# Photoemission meets Hall

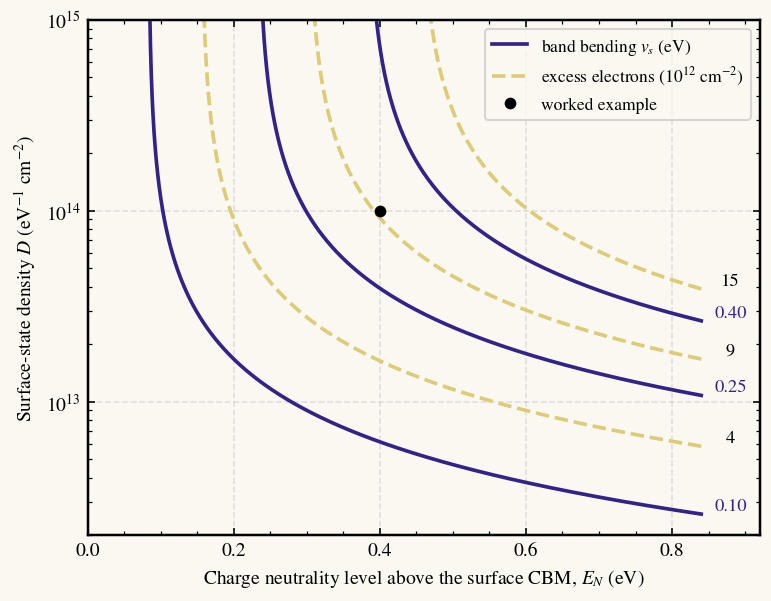

**Examiner:** An In₂O₃-like surface, $10^{18}$ donors per cm³, 300 K, local electron statistics. Photoemission gives the band bending $v_s$. Hall data, less the bulk share, give the excess electrons $N$. What do the two together tell you?

**Student:** The neutrality level $E_N$ and the state density $D$. I take one solid and one dashed contour and read off their crossing.

**Examiner:** Show me a crossing.

**Student:** There is none. So with the bulk fixed, $v_s$ alone determines $N$. Both measurements select the same curve, not a point on it.

**Examiner:** Then predict $N$ for $v_s=0.25$ eV.

**Student:** The surface charge balance is $N=D(E_N-\mu_s)$, and the surface Fermi level $\mu_s$ is constant along a solid curve. Between $D=10^{15}$ and $10^{14}$ eV⁻¹ cm⁻², that curve moves right by about 0.06 eV:

$$N\approx\frac{0.06}{10^{-14}-10^{-15}}\approx7\times10^{12}\ \mathrm{cm^{-2}}.$$

The dashed neighbours bracket it.

**Examiner:** And if Hall gives clearly less?

**Student:** No choice of $E_N$ and $D$ can repair that. I would question the local statistics: at the black point, quantum confinement by an impenetrable wall lowers $N$ by 37% while raising the bending.